\section*{Question}

My wideband CMOS receiver has its local oscillator (LO) at 800 MHz. To keep signals at 2.4 GHz and 4.0 GHz out of the baseband, it sums three square-wave mixers with LO phases $-45^\circ$, $0^\circ$ and $45^\circ$, weighted $1:\sqrt2:1$. The LO of the centre path has a phase error of $1^\circ$, and the gain of that path may be off as well. How much third-harmonic rejection is left? Is it enough to add the three phasors at the third harmonic and compare the sum with the one at the fundamental?

\section*{Answer}

No. Each phasor sum has to be multiplied by the Fourier amplitude of the square wave at that harmonic. The attempt below leaves the factor $1/3$ out of the third-harmonic amplitude and is \textbf{wrong}. A bound taken from the waveform exposes it, and the mended derivation follows.

\subsection*{Model and conventions}

Treat each mixer as an ideal multiplier with a gain independent of the input frequency, driven by a square wave with instantaneous edges and equal half periods. All three mixers receive the same unfiltered input, and their summed output passes through a low-pass filter.

Let $\omega$ be the angular frequency of the LO, $\theta=\omega t$, and $s(\theta)=\operatorname{sgn}(\cos\theta)$. The input is then multiplied by the effective LO
\begin{equation}\label{eq:L}
L(\theta)=s\!\left(\theta+\frac{\pi}{4}\right)+\sqrt2\,(1+a)\,s(\theta-p)+s\!\left(\theta-\frac{\pi}{4}\right).
\end{equation}
Here $a$ is the relative error in the amplitude gain of the centre path, and $p$ is its phase lag in radians, measured at the fundamental. We take $|a|<1$ and $|p|<\pi/4$. The outer paths are free of error.

Since $L(\theta+\pi)=-L(\theta)$, the mean and the even harmonics vanish, and we write
\begin{equation}\label{eq:C}
L(\theta)=\sum_{n=1,3,5,\dots}\operatorname{Re}\!\left(C_n e^{in\theta}\right),\qquad
C_n=\frac1\pi\int_0^{2\pi}L(\theta)\,e^{-in\theta}\,d\theta .
\end{equation}
An input tone $V\cos[(n\omega+\Omega)t+\psi]$, with $|\Omega|\ll\omega$ inside the filter passband, leaves the baseband signal $\tfrac12V|C_n|\cos(\Omega t+\psi-\arg C_n)$. For input tones of equal amplitude and equal offset $\Omega$, the harmonic rejection ratio is defined as the ratio of output powers,
\begin{equation}\label{eq:HRR}
\mathrm{HRR}_n=\frac{|C_1|^2}{|C_n|^2},
\end{equation}
and its value in decibels is $10\log_{10}\mathrm{HRR}_n$.

\subsection*{The wrong attempt}

Expand the even function $s$ as $s(\theta)=\sum_n b_n\cos n\theta$, and take
\begin{equation}\label{eq:W1}
b_1=\frac4\pi,\qquad b_3=-\frac4\pi\qquad\text{(wrong)}.\tag{W1}
\end{equation}
A lag $\varphi$ multiplies the $n$th Fourier coefficient by $e^{-in\varphi}$, so \eqref{eq:L} gives
\begin{equation}\label{eq:S}
C_n=b_nS_n,\qquad S_n=2\cos\frac{n\pi}{4}+\sqrt2\,(1+a)\,e^{-inp}.
\end{equation}
The outer paths contribute $+\sqrt2$ for $n=1$ and $-\sqrt2$ for $n=3$ and $n=5$. Taking squared moduli,
\begin{align}
|S_1|^2&=2\left[a^2+4(1+a)\cos^2\frac p2\right],\label{eq:S1}\\
|S_n|^2&=2\left[a^2+4(1+a)\sin^2\frac{np}{2}\right],\qquad n=3,5.\label{eq:Sn}
\end{align}
For $|a|\ll1$ and $3|p|\ll1$, the leading terms are $|S_1|^2\simeq8$ and $|S_3|^2\simeq2(a^2+9p^2)$. With \eqref{eq:W1} the coefficients $b_n$ drop out of the ratio, leaving
\begin{equation}\label{eq:W2}
\mathrm{HRR}_3^{\text{wrong}}=\frac{|S_1|^2}{|S_3|^2}\simeq\frac{4}{a^2+9p^2}\qquad\text{(wrong)}.\tag{W2}
\end{equation}
For $a=0$ and your phase error, $p=0.0175$ rad, this gives the wrong answer of 31.6 dB.

\subsection*{The symptom}

Checking the error-free mixer does not reveal the fault. At $a=p=0$, equation \eqref{eq:Sn} gives $S_3=S_5=0$, so both harmonics cancel whatever the values of $b_3$ and $b_5$.

Keep $a=0$ and look instead at what the phase error does to the waveform. Because the error-free LO has no third harmonic, all of $C_3$ comes from the difference
\begin{equation}
\delta L(\theta)=\sqrt2\,\left[s(\theta-p)-s(\theta)\right].
\end{equation}
Moving the two edges of a square wave produces two pulses per period. Each has width $|p|$ and height $2\sqrt2$ in magnitude, and $\delta L$ is zero between them. The modulus of an integral cannot exceed the integral of the modulus, so \eqref{eq:C} gives
\begin{equation}\label{eq:bound}
|C_3|\le\frac1\pi\int_0^{2\pi}|\delta L|\,d\theta=\frac{4\sqrt2}{\pi}\,|p| .
\end{equation}
This bound uses no Fourier coefficient of the square wave. At your phase error it reads $|C_3|\le0.031427$. The attempt, however, claims
\begin{equation}
|C_3|^{\text{wrong}}=\frac4\pi\,|S_3|=\frac{8\sqrt2}{\pi}\left|\sin\frac{3p}{2}\right|=0.0943,
\end{equation}
which is 3.00 times the bound. \emph{The attempt puts more third harmonic into the error pulses than their area allows.} The ratio of the claim to the bound tends to 3 as $p\to0$, which points to a missing factor of 3 in amplitude.

\subsection*{The faulty line}

The fault is in \eqref{eq:W1}, as a test without any weights or phase errors shows. Since $s^2=1$, Parseval's theorem requires $\tfrac12\sum_n b_n^2=1$. The two coefficients in \eqref{eq:W1} already contribute $16/\pi^2=1.62$, and further terms cannot lower the sum.

For odd $n$ the two half periods contribute equally to the Fourier integral, so the correct coefficient is
\begin{equation}\label{eq:b}
b_n=\frac2\pi\int_{-\pi/2}^{\pi/2}\cos n\theta\,d\theta=\frac{4}{n\pi}\sin\frac{n\pi}{2}.
\end{equation}
The integration supplies the $1/n$ that was dropped. The square wave is
\begin{equation}
s(\theta)=\frac4\pi\left(\cos\theta-\frac13\cos3\theta+\frac15\cos5\theta-\cdots\right),
\end{equation}
and Parseval's theorem is satisfied, because the sum of $1/n^2$ over positive odd $n$ is $\pi^2/8$.

\subsection*{The mended derivation}

Equations \eqref{eq:S}, \eqref{eq:S1} and \eqref{eq:Sn} did not use the values of $b_n$, so they stand. Inserting \eqref{eq:b} into \eqref{eq:HRR} gives $\mathrm{HRR}_n=n^2|S_1|^2/|S_n|^2$. For $a$ and $p$ not both zero,
\begin{equation}\label{eq:full}
\mathrm{HRR}_3=9\,\frac{a^2+4(1+a)\cos^2(p/2)}{a^2+4(1+a)\sin^2(3p/2)}.
\end{equation}
To leading order for $|a|\ll1$ and $3|p|\ll1$, this becomes
\begin{equation}\label{eq:small}
\boxed{\mathrm{HRR}_3\simeq\frac{36}{a^2+9p^2}}
\end{equation}
with $p$ in radians. At this order a phase error $p$ costs as much rejection as a gain error of magnitude $3|p|$, which is 0.0524 in your case.

The symptom has gone. At $a=0$ the mended amplitude is
\begin{equation}
|C_3|=\frac{8\sqrt2}{3\pi}\left|\sin\frac{3p}{2}\right|,
\end{equation}
which obeys \eqref{eq:bound} because $|\sin x|\le|x|$. At your phase error it equals 0.031423, against the bound of 0.031427.

The same steps for the fifth harmonic, with $|a|\ll1$ and $5|p|\ll1$, give
\begin{equation}
\mathrm{HRR}_5\simeq\frac{100}{a^2+25p^2}.
\end{equation}
For a pure phase error both ratios reduce to $4/p^2$: the phase error at harmonic $n$ is $n$ times larger, but it acts on an amplitude $n$ times smaller. The wrong attempt kept the first of these factors and lost the second.

\subsection*{Size of the error at 800 MHz}

Dividing \eqref{eq:full} by the unexpanded ratio in \eqref{eq:W2} gives
\begin{equation}
\frac{\mathrm{HRR}_3}{\mathrm{HRR}_3^{\text{wrong}}}=9,
\end{equation}
independently of $a$ and $p$. The attempt overstates the baseband amplitude from a signal at 2.4 GHz by a factor of 3, and understates the rejection by $10\log_{10}9=9.54$ dB.

Your phase error of $1^\circ$ corresponds to a timing skew of $p/\omega=3.47$ ps. The table lists the model's third-harmonic rejection at that skew, first without gain error and then with an assumed gain error $a=0.01$.

\begin{center}
\begin{tabular}{cccc}
\hline
$a$ & wrong, $|S_1|^2/|S_3|^2$ & mended, \eqref{eq:full} & leading order, \eqref{eq:small}\\
\hline
0 & 31.64 dB & 41.18 dB & 41.18 dB\\
0.01 & 31.49 dB & 41.03 dB & 41.03 dB\\
\hline
\end{tabular}
\end{center}

Against an assumed requirement of 40 dB, the model passes in both rows, whereas the wrong formula fails it in both. Solving \eqref{eq:small} for the phase tolerance at a required power ratio $H$, with $a^2<36/H$, gives
\begin{equation}
|p|_{\max}\simeq\frac13\sqrt{\frac{36}{H}-a^2}.
\end{equation}
With the assumed gain error and requirement, the model tolerates $1.13^\circ$, or a skew of 3.92 ps. The wrong formula has 4 in place of 36 under the root and would demand $0.331^\circ$, or 1.15 ps, a tolerance tighter than needed by a factor of 3.4.

How large can the phase error grow before the third-harmonic rejection falls below the assumed 40 dB? The plot shows the mended result \eqref{eq:full} and the wrong ratio $|S_1|^2/|S_3|^2$ against $p$, for $a=0$ and $a=0.01$; the gain error levels off the rejection once $3|p|$ drops below $|a|$. Each wrong curve lies 9.54 dB below its mended partner, so with the gain error it crosses the requirement at $0.331^\circ$ instead of $1.13^\circ$, and your $1^\circ$ falls between the two.

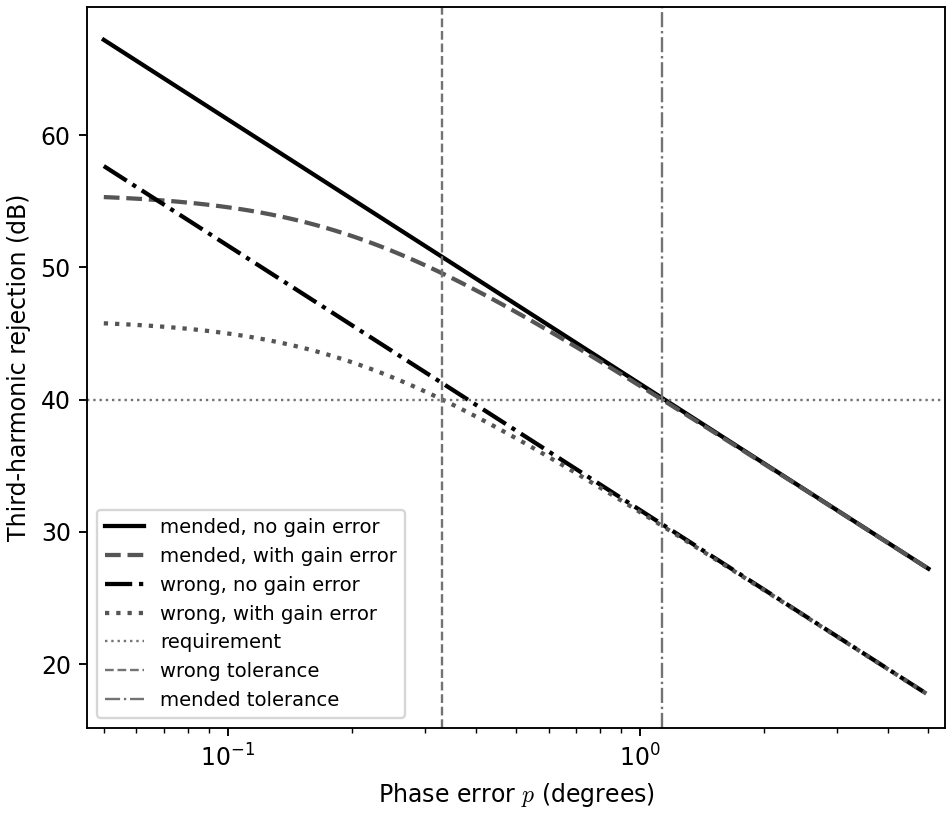

